# Chemical and mechanical constants from a platen-speed sweep on tungsten

## The problem

**Lecturer:** Blanket tungsten films are polished at a pressure $p$ = 20 kPa in a slurry with oxidizer concentration $C$ = 500 mol/m³. The wafer lies wholly on the pad, with its centre at $r_c$ = 0.2 m from the platen axis. Carrier and platen turn in the same sense, both at $n$ revolutions per unit time. Each run lasts $t$ = 1 min, and the removal rate $R$ is the thickness removed divided by $t$. The readings are made up for this exercise, so the constants we extract describe a model film and are not measured properties of tungsten.

| Run | $n$ (rev/min) | $R$ (nm/min) |
|---|---|---|
| 1 | 20 | 137 |
| 2 | 40 | 215 |
| 3 | 60 | 279 |
| 4 | 90 | 334 |
| 5 | 120 | 382 |

The readings have independent errors of zero mean and an assumed standard deviation $\sigma$ = 4 nm/min. Take the settings to be free of error, and adopt four premises.

1. A surface site is either bare metal or covered by an oxidized layer. The covered fraction is $\theta$.
2. A bare site oxidizes with probability $k_cC$ per unit time, and a covered site oxidizes no further.
3. A covered site is stripped with probability $k_mpV$ per unit time, where $V$ is the sliding speed. Stripping carries away a metal thickness $h$, assumed to be 0.5 nm, and leaves the site bare. Bare metal is neither abraded nor dissolved.
4. Pressure, concentration and temperature are uniform over the wafer and fixed throughout the sweep. The constants $k_c$, $k_m$ and $h$ do not depend on $p$, $V$ or $C$.

There are four tasks.

- **(a)** Derive the removal law in terms of $a=hk_c$ and $b=hk_m$.
- **(b)** Extract $a$ and $b$, with standard errors, from a double-reciprocal plot.
- **(c)** Find the platen speed at which chemistry and mechanics limit the rate equally.
- **(d)** Reach a target $R_t$ = 450 nm/min, first by changing the speed, then by changing the concentration at the speed of run 5.

## (a) The removal law

**Student:** I object to a single $V$. The outer edge of the wafer sits on faster pad than the inner edge does.

**Lecturer:** The wafer moves too. Take a point displaced by $\boldsymbol\rho$ from the wafer centre, and let $\boldsymbol\omega$ be the common angular velocity, of magnitude $2\pi n$. The pad there has velocity $\boldsymbol\omega\times(\mathbf r_c+\boldsymbol\rho)$, and the wafer has velocity $\boldsymbol\omega\times\boldsymbol\rho$. Their difference is $\boldsymbol\omega\times\mathbf r_c$, which does not contain $\boldsymbol\rho$. Since $\boldsymbol\omega$ is perpendicular to $\mathbf r_c$, every point slides at

$$V=2\pi n r_c .$$

**Student:** Then there is a chemical rate and a mechanical rate. Why don't I add them?

**Lecturer:** A sum would describe two independent routes for removing metal. Under premises 2 and 3, a site has to be oxidized before it can be stripped, and stripped before it can be oxidized again. The coverage therefore obeys

$$\frac{d\theta}{dt}=k_cC\,(1-\theta)-k_mpV\,\theta .$$

Setting the derivative to zero and multiplying by $h$ gives the steady coverage

$$\theta_s=\frac{aC}{aC+bpV}.$$

Metal leaves at the rate $hk_mpV\theta$, so the steady removal rate is

$$R=bpV\,\theta_s=aC\,(1-\theta_s)=\frac{aC\cdot bpV}{aC+bpV}.$$

Here $R_{\rm chem}=aC$ is the rate at which a fully bare surface would be oxidized, and $R_{\rm mech}=bpV$ is the rate at which a fully covered one would be stripped. Taking the reciprocal gives the series law,

$$\boxed{\frac1R=\frac1{aC}+\frac1{bpV}}$$

The quantities that add are waiting times. A site waits on average $1/(k_cC)$ to be oxidized and $1/(k_mpV)$ to be stripped, and their sum is $h/R$.

**Student:** But a run doesn't begin in the steady state, and the reading includes the start.

**Lecturer:** We can bound that contribution. From any initial coverage $\theta_0$ the solution is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)e^{-t/\tau},\qquad \tau=\frac{h}{aC+bpV}.$$

Integrate $bpV\theta$ over the run and use $bpV\tau=h(1-\theta_s)$. The thickness removed is

$$d=Rt+h\,(1-\theta_s)(\theta_0-\theta_s)\left(1-e^{-t/\tau}\right),$$

where $R$ is the steady rate. None of the three factors after $h$ exceeds 1 in magnitude. A reading thus differs from the steady rate by at most $h/t$ = 0.50 nm/min, which is less than a fifth of $\sigma$. We treat the readings as steady rates.

## (b) The double-reciprocal line

**Lecturer:** Define $x=1/(pV)$ and $y=1/R$. At fixed concentration and temperature the series law becomes

$$y=y_0+Mx,\qquad M=\frac1b,\qquad y_0=\frac1{aC}.$$

The slope gives the mechanical constant, and the intercept gives the chemical one. For run 1, $V$ = 0.419 m/s and $pV$ = 8.38 kPa·m/s, so $x$ = 0.119 s/(kPa·m). Its rate is 2.28 nm/s, so $y$ = 0.438 s/nm.

**Student:** Taking reciprocals distorts the errors. Equal error bars on $R$ aren't equal on $1/R$, so why should I trust a fitted line?

**Lecturer:** The fit has to allow for that. To first order in the error, $\delta y=-\delta R/R^2$, so $y_i$ has standard deviation $\sigma/R_i^2$. We weight each point by its inverse variance, $w_i=R_i^4/\sigma^2$, evaluated with the reading and then held fixed. Run 5 counts 60 times as much as run 1. With $W=\sum_i w_i$ and the fractions $f_i=w_i/W$, the data become:

| Run | $V$ (m/s) | $x$ (s/(kPa·m)) | $y$ (s/nm) | $f$ |
|---|---|---|---|---|
| 1 | 0.419 | 0.1194 | 0.4380 | 0.0083 |
| 2 | 0.838 | 0.05968 | 0.2791 | 0.0505 |
| 3 | 1.26 | 0.03979 | 0.2151 | 0.1433 |
| 4 | 1.88 | 0.02653 | 0.1796 | 0.2943 |
| 5 | 2.51 | 0.01989 | 0.1571 | 0.5036 |

Now minimize $\chi^2=\sum_i w_i(y_i-y_0-Mx_i)^2$. Write $\bar x=\sum_i f_ix_i$ and $\bar y=\sum_i f_iy_i$, and define

$$S_{xx}=\sum_i f_i(x_i-\bar x)^2,\qquad S_{xy}=\sum_i f_i(x_i-\bar x)(y_i-\bar y).$$

The condition $\partial\chi^2/\partial y_0=0$ puts the line through $(\bar x,\bar y)$. Substituting that into $\partial\chi^2/\partial M=0$ fixes the slope:

$$M=\frac{S_{xy}}{S_{xx}},\qquad y_0=\bar y-M\bar x .$$

**Student:** From the table I get these sums:

- $\bar x$ = 0.02754 s/(kPa·m)
- $\bar y$ = 0.1805 s/nm
- $S_{xx}$ = 1.737 × 10⁻⁴ s²/(kPa²·m²)
- $S_{xy}$ = 5.082 × 10⁻⁴ s²/(kPa·m·nm)

So $M$ = 2.926 kPa·m/nm and $y_0$ = 0.09996 s/nm. How can a slope with those units give a polishing constant?

**Lecturer:** The two lengths cancel to a pure number, leaving $M$ = 2.93 × 10¹² Pa. Its reciprocal is an inverse pressure, as required for $bpV$ to be a speed:

**$b=1/M$ = 3.42 × 10⁻¹³ Pa⁻¹.**

The intercept gives $aC=1/y_0$ = 10.0 nm/s, or 600 nm/min. Dividing by the concentration,

**$a=1/(y_0C)$ = 2.00 × 10⁻¹¹ m⁴/(mol·s).**

Neither value requires $h$, because the steady rate contains it through the products $hk_c$ and $hk_m$.

**Student:** The intercept lies at $x=0$, which means infinite speed. We have no reading there, so how well is $a$ known?

**Lecturer:** Propagate the errors. Both $\bar y$ and $M=\sum_i f_i(x_i-\bar x)y_i/S_{xx}$ are linear in the independent $y_i$, whose variances are $1/(Wf_i)$. Hence $\bar y$ has variance $1/W$ and $M$ has variance $1/(WS_{xx})$. Their covariance is proportional to $\sum_i f_i(x_i-\bar x)$, which vanishes. It follows that

$$\sigma_M^2=\frac1{WS_{xx}},\qquad \sigma_{y_0}^2=\frac1W\left(1+\frac{\bar x^2}{S_{xx}}\right).$$

The term $\bar x^2/S_{xx}$, here 4.37, is the cost of extrapolating to $x=0$. With $W^{-1/2}$ = 0.00117 s/nm, we get $\sigma_M$ = 0.089 kPa·m/nm and $\sigma_{y_0}$ = 0.0027 s/nm. To first order a reciprocal has the same relative error as the original quantity. The standard errors are therefore 2.7% for $a$ and 3.0% for $b$.

**Student:** Your weights came from a first-order expansion. What if I fit the untransformed readings?

**Lecturer:** Minimizing the sum of squared differences between the readings and the series law numerically gives $aC$ = 601 nm/min and $b$ = 3.41 × 10⁻¹³ Pa⁻¹. Each differs from the straight-line value by less than a fifth of its standard error. The line itself leaves $\chi^2$ = 3.1, against an expected value of 3 for five points and two fitted constants.

## (c) The crossover

**Student:** I still think the fit is more than we need. Why not read $aC$ from the fastest run and $b$ from $R/(pV)$ in the slowest?

**Lecturer:** Part (a) shows that those shortcuts return $aC(1-\theta_s)$ and $b\theta_s$, so both fall short at any finite, nonzero speed. To see by how much, find the speed $n_*$ at which $aC=bpV$:

$$n_*=\frac{aC}{2\pi r_c\,bp}=\frac{M}{2\pi r_c\,p\,y_0},\qquad \theta_s=\frac{n_*}{n_*+n}.$$

This gives **$n_*$ = 69.9 rev/min**, inside the sweep, with a sliding speed of 1.46 m/s. The coverage falls from 0.777 in run 1 to 0.368 in run 5. On the fitted curve, your shortcuts would recover 78% of $b$ and 63% of $aC$.

**Student:** Doesn't the slower step set the rate, so that speed stops mattering above $n_*$?

**Lecturer:** At $n_*$ half the sites wait for each step, and $R=aC/2$ = 300 nm/min, half of either limiting rate. Differentiating the series law shows how control is shared at other speeds:

$$\frac{\partial\ln R}{\partial\ln V}=\theta_s,\qquad \frac{\partial\ln R}{\partial\ln C}=1-\theta_s .$$

The two sensitivities sum to 1 and are equal at $n_*$. In run 5 they are 0.368 for speed and 0.632 for concentration. Speed still matters there, but a small fractional increase in concentration gains more than the same fractional increase in speed.

## (d) Reaching the target

**Lecturer:** At fixed $C$ the rate stays below $aC$, so a target can be reached by speed alone if $R_t<aC$. Ours meets that condition. Solving $R_t=aC\,n/(n+n_*)$ for the speed gives

$$n_t=n_*\,\frac{R_t}{aC-R_t},$$

or **$n_t$ = 209 rev/min**.

**Student:** That is beyond our fastest run. What is its error?

**Lecturer:** Assume the four premises continue to hold at that speed. The target corresponds to $x_t=\bar x+(1/R_t-\bar y)/M$. Because $\bar y$ and $M$ are uncorrelated and $n_t\propto1/x_t$, first-order propagation gives

$$\frac{\sigma_{n_t}}{n_t}=\frac{1}{Mx_t\sqrt W}\sqrt{1+\frac{(x_t-\bar x)^2}{S_{xx}}},$$

so the standard error is 12 rev/min.

For the second route, keep the speed of run 5, where $bpV$ = 1031 nm/min exceeds the target. Solving the series law for the concentration gives

$$C_t=\frac1a\left(\frac1{R_t}-\frac1{bpV}\right)^{-1},$$

or **$C_t$ = 665 mol/m³**. Starting from run 5, we must multiply either the speed by 1.74 or the concentration by 1.33.

## What the straight line establishes

**Student:** Suppose rubbing also helps the oxidation, against premise 4. Wouldn't the plot have to bend?

**Lecturer:** It need not. Replace $a$ by $a\,pV/(pV+q)$, where $q$ is a positive constant with the units of $pV$. The series law becomes

$$\frac1R=\frac1{aC}+\left(\frac1b+\frac q{aC}\right)\frac1{pV}.$$

This is still a straight line with the same intercept, but its slope now contains a chemical term. A sweep at one concentration cannot distinguish the two models.

**Student:** Then how would I know that the slope is $1/b$?

**Lecturer:** Repeat the sweep at $2C$ and the same temperature. Under our premises the intercept halves and the slope is unchanged, so the two lines are parallel. At 60 rev/min the fitted rate would rise from 277 to 361 nm/min.

In the rival model the new slope is $M'=1/b+q/(2aC)$. If the chemical term supplied half of the original slope, then $M'=3M/4$, and the same run would give 437 nm/min. Eliminating $q$ between the two slopes gives

$$\frac1b=2M'-M,$$

which reduces to $b=1/M$ when the lines are parallel.

The five readings lie close to the fitted line of $1/R$ against $1/(pV)$, drawn for $p$ = 20 kPa and $C$ = 500 mol/m³, which meets the axis at $y_0$ = 0.100 s/nm. The two lines predicted for $2C$ both start from $y_0/2$, but ours runs parallel to the fit, while the rival line, with $M'=3M/4$, rises more slowly.

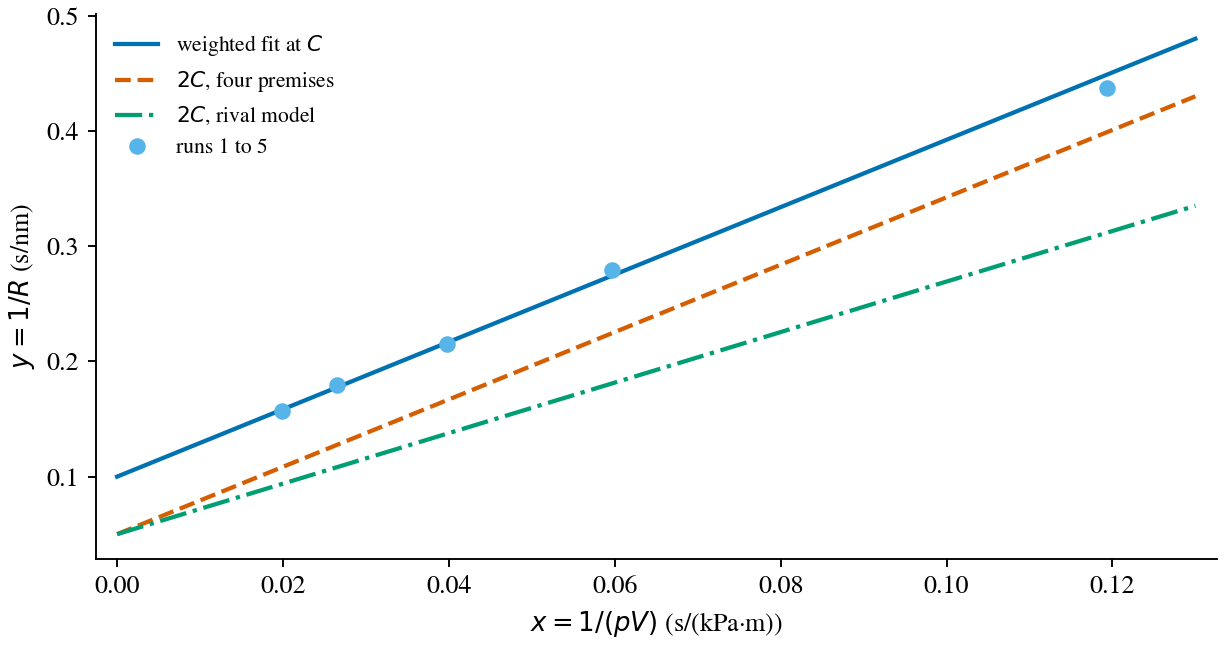

